# Cation s–anion p repulsion at the valence-band maximum: cubic CsPbI₃ and rocksalt lead salts

## Premises

- The lattice is the cubic perovskite with lattice constant $a=2d$. Pb sits at the origin, and the three I atoms of the cell sit at $d\hat x$, $d\hat y$, $d\hat z$. Cs carries no orbital in the model.
- The basis is orthonormal. It holds Pb 6s, of energy $e_s$, and on each iodine the 5p orbital along its Pb–I–Pb axis ($p_x$, $p_y$, $p_z$), of energy $e_p$. Define $\Delta=e_p-e_s$.
- Hopping connects nearest neighbours. With the positive lobe of $p_j$ along $+\hat\jmath$, the element $\langle s|H|p_j\rangle$ is $+t$ for an anion at $+d\hat\jmath$ from the cation and $-t$ for one at $-d\hat\jmath$. Here $t\equiv V_{sp\sigma}>0$.
- The p orbitals perpendicular to a bond have no matrix element with s, by axial symmetry. They stay at $e_p$.
- The formal charges Pb²⁺ (6s²) and I⁻ (5p⁶) fill all these levels. The Pb 6p states are taken to be empty and higher. The valence-band maximum (VBM) is then the highest eigenvalue of the model.
- Scalar-relativistic shifts are contained in $e_s$ and $e_p$. Spin–orbit coupling is omitted.
- Strain is hydrostatic, with $t(d)=t_0(d_0/d)^2$ and with $e_s$, $e_p$ held fixed.

## Smallest model: one cell at R

At $R=(\pi/a)(1,1,1)$ a Bloch state changes sign under a translation by $a$ along any cube axis. The problem is therefore one cell, with four orbitals and antiperiodic boundary conditions.

The iodine at $-d\hat x$ is the periodic image of the one at $+d\hat x$. Its amplitude has the opposite sign, and so has its hopping element. The two bonds add: $t+(-1)(-t)=2t$. The same holds along $y$ and $z$. In the basis $(s,p_x,p_y,p_z)$,

$$
H_R=\begin{pmatrix} e_s&2t&2t&2t\\ 2t&e_p&0&0\\ 2t&0&e_p&0\\ 2t&0&0&e_p\end{pmatrix}.
$$

These four Bloch functions are even under inversion through Pb. The Bloch sums of Pb 6p and I 5s at R are odd, so adding them to the basis leaves the eigenvalues of $H_R$ unchanged.

Form the combination $|b\rangle=(|p_x\rangle+|p_y\rangle+|p_z\rangle)/\sqrt3$. The two p combinations orthogonal to it do not couple to s and remain at $e_p$. In the basis $(s,b)$ the rest of the matrix is

$$
\begin{pmatrix} e_s&V\\ V&e_p\end{pmatrix},\qquad V=\frac{3\cdot 2t}{\sqrt3}=2\sqrt3\,V_{sp\sigma}. \tag{1}
$$

The secular equation $(E-e_s)(E-e_p)=V^2$ has the roots

$$
E_\pm=\frac{e_s+e_p}{2}\pm\Omega,\qquad \Omega=\sqrt{\frac{\Delta^2}{4}+V^2}. \tag{2}
$$

Since $\Omega>|\Delta|/2$, the antibonding level $E_+$ lies above both atomic levels. Its height above the anion level is the repulsion

$$
\delta=E_+-e_p=\Omega-\frac{\Delta}{2},\qquad \delta\,(\delta+\Delta)=V^2 .
$$

The second row of (1) gives the amplitude ratio $c_s/c_b=\delta/V$. The cation s weight of the upper state is thus

$$
w_s=\frac{\delta^2}{\delta^2+V^2}=\frac12\left(1-\frac{\Delta}{2\Omega}\right). \tag{3}
$$

For $\Delta>0$ the state is mainly anion p, with $w_s<1/2$.

## The general statement

Let one s level couple, with elements $V_j=\langle s|H|j\rangle$, to any number of mutually uncoupled orbitals of common energy $e_p$. Put $V^2=\sum_j|V_j|^2$. The normalised combination $\sum_jV_j^*|j\rangle/V$ couples to s with strength $V$, and every combination orthogonal to it decouples. Equations (2) and (3) therefore hold with this $V$.

**Perovskite at any wavevector.** With Bloch phases taken at the atomic positions,

$$
V_j(\mathbf k)=t\left(e^{ik_jd}-e^{-ik_jd}\right)=2it\sin k_jd,
$$

$$
V(\mathbf k)^2=4t^2\left(\sin^2k_xd+\sin^2k_yd+\sin^2k_zd\right). \tag{4}
$$

$E_+$ increases with $V^2$. The sum in (4) reaches its maximum of 3 when each $k_jd$ is an odd multiple of $\pi/2$, which is the point R. Hence the level $E_+$ of the one-cell model is the VBM of the whole band structure. At $\Gamma$ the coupling vanishes, so for $\Delta>0$ the upper band runs from $e_p$ to $e_p+\delta$ and has width $\delta$.

**Rocksalt.** The cation again has six anions at $\pm d\hat x$, $\pm d\hat y$, $\pm d\hat z$, and the cube edge is $a=2d$. The primitive cell holds one anion with three p orbitals. The pair of neighbours along $\hat\jmath$ couples s to $p_j$, so under the same premises (4) holds unchanged.

Its maximum now lies at the L points, such as $(\pi/a)(1,1,1)$. There $|b\rangle$ is the anion p orbital directed along $\hat x+\hat y+\hat z$. Each of the six bonds contributes $t/\sqrt3$ in phase, and $|V|=6t/\sqrt3=2\sqrt3\,t$. The factor is the same as in the perovskite, where the three p orbitals belong to three different atoms.

**Isolated octahedron.** Six separate p orbitals, each coupled with magnitude $t$, give $V^2=6t^2$. In the perovskite each iodine is shared by two Pb atoms. Three orbitals per cell, each coupled with $2t$, give $V^2=12t^2$, twice the value for the octahedron.

## Compression

The scaling $V\propto d^{-2}$ gives $\mathrm d\ln V/\mathrm d\ln d=-2$, and (2) gives $\partial E_+/\partial V=V/\Omega$. The deformation potential of the edge is

$$
D\equiv\frac{\mathrm dE_{\rm VBM}}{\mathrm d\ln d}=-2\frac{V^2}{\Omega}=-4V\sqrt{w_s(1-w_s)}. \tag{5}
$$

Per unit logarithmic change of volume it is $D/3$. Because $D<0$, the edge rises relative to the fixed atomic levels when the bonds shorten.

At fixed $V$,

$$
\frac{\partial|D|}{\partial\Delta}=-\frac{V^2\Delta}{2\Omega^3}.
$$

So $|D|$ is largest at resonance, $\Delta=0$, where it equals twice the coupling $V$, and it falls monotonically with $|\Delta|$.

For a finite compression from $d_0$ to $d_1$ the coupling grows from $V$ to $V_1=V(d_0/d_1)^2$, and $\Omega$ grows to $\Omega_1$. The edge rises by

$$
\Omega_1-\Omega=\frac{V_1^2-V^2}{\Omega_1+\Omega}. \tag{6}
$$

The numerator is independent of $\Delta$, and the denominator increases with $|\Delta|$. The finite rise is therefore also greatest at resonance.

## Numbers

Take the assumed model parameters $d_0=3.2$ Å, $t_0=1.2$ eV and $\Delta=6$ eV. All values below belong to this model of CsPbI₃.

Equations (1)–(3) give $V=4.16$ eV, $\Omega=5.13$ eV, a repulsion $\delta=2.13$ eV and an s weight $w_s=0.207$. As a check, the real-space Hamiltonian of a periodic supercell, two cells long along each cube axis, has its highest eigenvalue 2.13 eV above $e_p$. The isolated octahedron gives the smaller repulsion of 1.20 eV.

Equation (5) gives $D=-6.74$ eV. Shortening the bonds by 2 %, to 3.136 Å, raises the edge by 140 meV according to (6).

The table repeats the calculation for further assumed separations at the same $t_0$ and the same compression.

| $\Delta$ (eV) | $\delta$ (eV) | $w_s$ | $D$ (eV) | Rise (meV) |
|---|---|---|---|---|
| 0 | 4.16 | 0.500 | −8.31 | 171 |
| 3 | 2.92 | 0.330 | −7.82 | 162 |
| 6 | 2.13 | 0.207 | −6.74 | 140 |
| 9 | 1.63 | 0.133 | −5.64 | 118 |

## Relativistic lowering of the 6s level

Represent the scalar-relativistic stabilisation of Pb 6s as a lowering of $e_s$ at fixed $e_p$ and $t$. From (2) and (3),

$$
\frac{\partial E_{\rm VBM}}{\partial e_s}=w_s,\qquad \frac{\partial w_s}{\partial\Delta}=-\frac{V^2}{4\Omega^3}.
$$

For $\Delta>0$ the stabilisation thus lowers the edge, reduces its s weight and weakens its response to compression.

Let an assumed 2 eV of the separation $\Delta=6$ eV be relativistic. Switching this shift on lowers the edge by 0.49 eV. It reduces $w_s$ from 0.283 to 0.207, and $|D|$ from 7.49 eV to 6.74 eV.

The repulsion $\delta$ falls steadily as the separation $\Delta$ grows at fixed $t_0=1.2$ eV, and it is always larger in the perovskite or rocksalt lattice than in the isolated octahedron. Each curve starts from its coupling $V$ at resonance and has slope $-w_s$, so it flattens as the state loses s weight. The vertical lines mark $\Delta=4$ eV and $\Delta=6$ eV, between which the relativistic shift moves the edge down the upper curve from 2.61 eV to 2.13 eV above $e_p$.

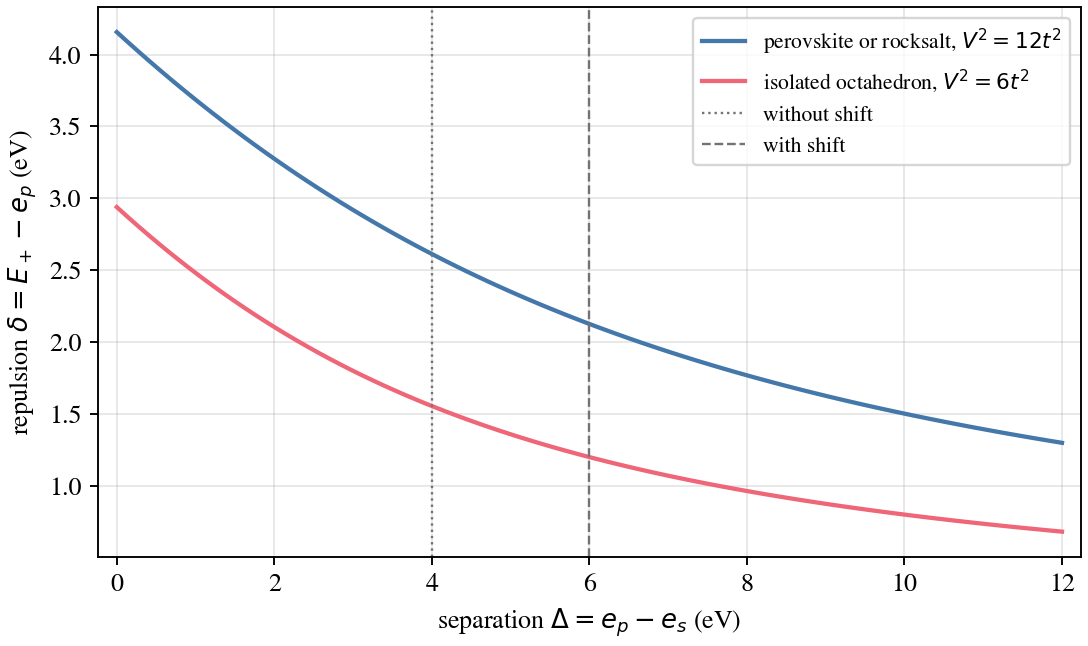

